Effective diffusivity with immobile donor-vacancy clusters in n⁺ Ge: margin comments on limits and scaling

The result. Let C be the concentration of isolated, ionised donors, C_T the total donor concentration, n the electron concentration and n_i its intrinsic value. Neutral, immobile clusters of m donors are in local equilibrium with the isolated donors. The donor diffusivity follows D = D_i (n/n_i)², where D_i is its intrinsic value. For n = C ≫ n_i,

C_T = C + mK C^(2m)
D_eff = 2D_i (C/n_i)² / [1 + 2m²K C^(2m−1)]

Here D_eff is defined by the flux J = −D_eff ∇C_T. Premises: Boltzmann statistics, dilute donors, local charge neutrality, uniform temperature, neutral vacancies at a fixed uniform concentration, and so few mobile pairs that they count neither in C_T nor in the charge balance.

Comment 1. On the exponent 2m.
A cluster forms from m donors D⁺, m electrons and j neutral vacancies. Mass action gives the cluster concentration K C^m n^m, with the fixed vacancy concentration absorbed in K. Setting n = C turns this into K C^(2m). Half of the exponent comes from the donors and half from the electrons.

Comment 2. On the factor 2.
The mobile species is the pair (DV)⁻, formed from D⁺, a neutral vacancy and two electrons, so its concentration is proportional to C n². In the built-in field a singly negative species drifts so that

J ∝ −[∇(C n²) − C n² ∇ln n] = −n² [∇C + C ∇ln n]

Neutrality, n − n_i²/n = C, gives n = C/2 + √(C²/4 + n_i²). Hence J = −D h ∇C with h = 1 + C/√(C² + 4n_i²), which tends to 2 for C ≫ n_i. Without the premise C ≫ n_i,

D_eff = D_i (n/n_i)² h / [1 + m²K C^(m−1) n^m h]

The denominator is dC_T/dC: clusters store donors without carrying flux.

Comment 3. On what dimensional analysis leaves.
The quantities D_eff, D_i, C, n_i and K contain two independent dimensions, diffusivity and concentration. For given m there are three groups: D_eff/D_i, C/n_i and K C^(2m−1). Define C_h by mK C_h^(2m−1) = 1; at C = C_h half of the donors are clustered. With u = C/C_h, w = C_T/C_h and D₀ = 2D_i (C_h/n_i)², the extrinsic result becomes

w = u + u^(2m),  D_eff/D₀ = u² / [1 + 2m u^(2m−1)]

D_i and n_i now enter through D_i/n_i² alone. Profiles that stay in this regime therefore cannot determine D_i and n_i separately.

Comment 4. On the numbers used below.
The model system has m = 2 and j = 1, the cluster D₂V. Its assumed parameters are T = 900 K, n_i = 2 × 10¹⁸ cm⁻³, D_i = 10⁻¹⁵ cm²/s and C_h = 3 × 10¹⁹ cm⁻³. They give K = 1.85 × 10⁻⁵⁹ cm⁹ and D₀ = 4.50 × 10⁻¹³ cm²/s. The results belong to this model.

Comment 5. On low total concentration, still with C ≫ n_i.
For w ≪ 1, u = w − w^(2m) to first order in the clustering. Both the smaller u² and the larger denominator reduce the diffusivity:

D_eff = D₀ w² [1 − (2m + 2) w^(2m−1) + …]

Of the coefficient 2m + 2, the part 2 is the loss of active donors and the part 2m is storage. For m = 2 the bracket is 1 − 6w³.

Comment 6. On high total concentration.
Put s = u^(−(2m−1)), which is small when clusters dominate. Then w = u^(2m) (1 + s), and eliminating u from the prefactor gives

D_eff = (D₀/2m) w^((3−2m)/(2m)) (1 + s)^((2m−3)/(2m)) / (1 + s/(2m))

The leading correction factor is 1 + (m − 2)s/m. The active concentration grows as C = C_h w^(1/(2m)) to leading order.

For m = 2 the first-order correction cancels. The next order gives

D_eff = (D₀/4) w^(−1/4) [1 − (3/32) w^(−3/2) + …]

In this limit a tenfold rise of C_T multiplies C by 1.78 and D_eff by 0.562.

Comment 7. On the maximum.
Let D ∝ n^r for a moment, with the same field factor 2. Setting the derivative of C^r/[1 + 2m²K C^(2m−1)] to zero gives

2m²K C^(2m−1) = r/(2m − 1 − r)

A maximum needs 2m − 1 > r. For r = 1 this is 4m²(m − 1)K C^(2m−1) = 1, with m > 1. For r = 2, the present case, it is

2m²K C^(2m−1) = 2/(2m − 3), m ≥ 2
D_eff,max = D₀ u_p² (2m − 3)/(2m − 1), u_p^(2m−1) = 1/[m(2m − 3)]

For m = 1 there is no maximum, and D_eff approaches D₀u/2. In the model with m = 2 the maximum is 9.45 × 10⁻¹⁴ cm²/s. It lies at C = 2.38 × 10¹⁹ cm⁻³ and C_T = 3.57 × 10¹⁹ cm⁻³, where one third of the donors are clustered.

Comment 8. On the word "crossover".
There are several, and they answer different questions. For m = 2:

Intrinsic and extrinsic laws without clusters, D_i and 2D_i(C/n_i)², intersect at C = n_i/√2 = 1.41 × 10¹⁸ cm⁻³.
Storage halves D_eff at given C when 4u³ = 1, at C = 1.89 × 10¹⁹ cm⁻³.
D_eff is largest when 2u³ = 1, at C = 2.38 × 10¹⁹ cm⁻³.
Half of the donors are clustered when u = 1, at C = 3 × 10¹⁹ cm⁻³.

At the second crossover one fifth of the donors are clustered. The diffusivity thus responds to clustering before the active fraction has fallen to one half.

Comment 9. On reading D_eff against C_T.
Solving u + u⁴ = w for the model gives the following values. The last column is the law of comment 5 in the first row and that of comment 6 in the last two, each with its correction.

C_T (cm⁻³) | C (cm⁻³) | C/C_T | D_eff (cm²/s) | limiting law (cm²/s)
1.0 × 10¹⁹ | 9.68 × 10¹⁸ | 0.968 | 4.13 × 10⁻¹⁴ | 3.89 × 10⁻¹⁴
3.0 × 10¹⁹ | 2.17 × 10¹⁹ | 0.724 | 9.37 × 10⁻¹⁴ | –
1.0 × 10²⁰ | 3.62 × 10¹⁹ | 0.362 | 8.16 × 10⁻¹⁴ | 8.20 × 10⁻¹⁴
3.0 × 10²⁰ | 5.09 × 10¹⁹ | 0.170 | 6.31 × 10⁻¹⁴ | 6.31 × 10⁻¹⁴

In the last two rows the law agrees with the solution to within one percent.

Comment 10. On replacing n by C.
Let y = (n_i/C)² ≪ 1. Expanding the full form of comment 2 multiplies the numerator by 1 + y and the cluster term by 1 + (m − 1)y. For m = 2 the two factors are equal, so the first-order correction at given C disappears when clusters dominate. At the maximum it is y/3, which is 0.235 percent in the model.

In the opposite limit, C ≪ n_i, and for m = 2,

D_eff = D_i {1 + [3/2 − 2(n_i/C_h)³] C/n_i + …}

The initial slope is positive when (n_i/C_h)³ < 3/4, which the model satisfies.

Comment 11. On strong binding at fixed C_T.
As K → 0, C → C_T and the cluster-free law returns. When clusters dominate but C ≫ n_i, C = [C_T/(mK)]^(1/(2m)) and D_eff ∝ K^(−3/(2m)). For m = 2, doubling K multiplies D_eff by 0.595.

Raising K further brings C down to n_i near K = C_T/(m n_i^(2m)). Beyond that, n = n_i and C_T = mK n_i^m C^m, so D_eff = D_i C/(mC_T) ∝ K^(−1/m). The exponent for m = 2 changes from −3/4 to −1/2.

Comment 12. On cluster size.
Compare sizes at the same C_h, D_i and n_i:

m | C/C_h at maximum | D_eff,max/D₀ | clustered fraction at maximum
2 | 0.794 | 0.210 | 1/3
3 | 0.644 | 0.249 | 1/10
4 | 0.652 | 0.303 | 1/21

For m → ∞ at fixed w > 1, u^(2m) = w − u tends to w − 1. Therefore u = 1 + ln(w − 1)/(2m) and D_eff = D₀/[2m(w − 1)] to leading order. The active concentration is then pinned at C_h, as at a solubility limit.

The maximum of D_eff grows higher and the fall beyond it steeper as m goes from 2 to 4, so that the largest clusters give the highest peak but the lowest diffusivity at high C_T. The curves show the extrinsic result of comment 3, D_eff/D₀ against C_T/C_h, with C_h, D_i and n_i the same for every m.

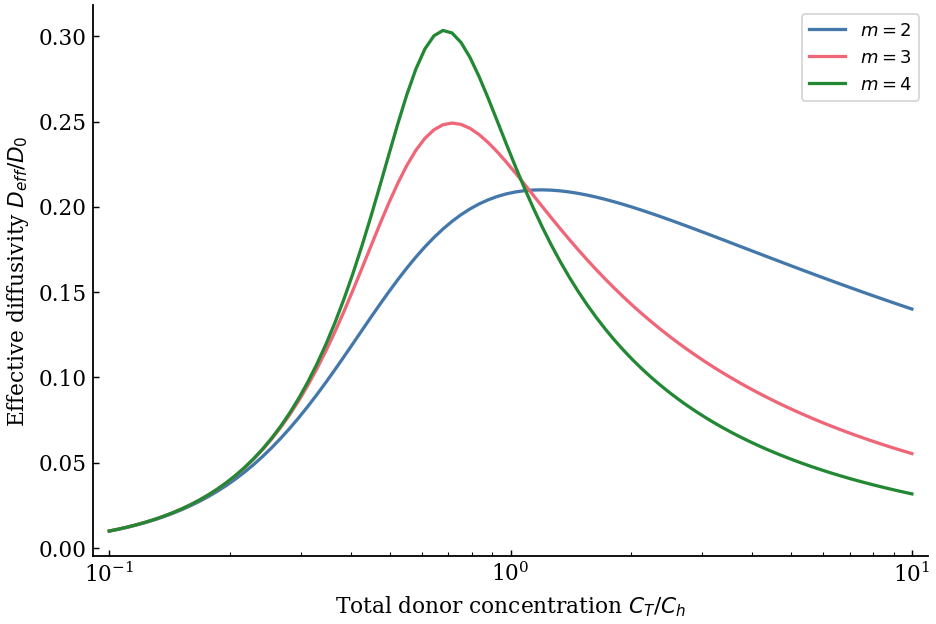

Comment 13. On a falling D_eff and the flux.
Since h = 2 dn/dC, the flux is J = −(2D_i/n_i²) n² ∇n, or J = −∇Φ with

Φ = (2D_i/3n_i²)(n³ − n_i³)

K is absent. For a steady flux across a layer of fixed thickness whose far side is held at C = 0, J is Φ at the near side divided by the thickness. It rises with C_T even where D_eff falls, because C and n still rise. For C ≫ n_i and dominant clusters, Φ ∝ C_T^(3/(2m)), which is C_T^(3/4) for m = 2.

Comment 14. On vacancies away from equilibrium.
Hold the neutral vacancy concentration uniformly at S times its equilibrium value. Then D_i becomes S D_i and K becomes S^j K. At fixed C_T, with C ≫ n_i, D_eff ∝ S without clusters and D_eff ∝ S^(1−3j/(2m)) when they dominate. For D₂V the latter is S^(1/4): added vacancies form more mobile pairs but also bind more donors in clusters.

Comment 15. On local equilibrium.
Let the cluster concentration X obey ∂X/∂t = k_d (K C^(2m) − X), with constant k_d. For a profile of width σ, the diffusion time τ = σ²/D_eff adds the group k_d τ. When k_d τ ≫ 1, X = K C^(2m) − (1/k_d) ∂(K C^(2m))/∂t to first order, and D_eff applies. When k_d τ → 0, the clusters are frozen and the isolated donors diffuse with 2D_i(C/n_i)². For an assumed σ = 20 nm and the maximal D_eff, τ = 42.3 s, so equilibrium requires k_d ≫ 0.0236 s⁻¹.

Comment 16. On local neutrality.
With the potential (k_BT/q) ln(n/n_i), Poisson's equation for C ≫ n_i reads n − C = (εk_BT/q²)(ln n)″, where ε is the permittivity. For a Gaussian C of standard deviation σ, (ln C)″ = −1/σ². To first order n falls short of C by the fraction L_D²/σ², with L_D² = εk_BT/(q²C).

The compiled static dielectric constant of Ge is 16.2 (300 K, Ioffe Institute); using it at the model's temperature is an assumption. At C = C_h, L_D = 1.52 nm, and for the σ of comment 15 the fraction is 0.579 percent.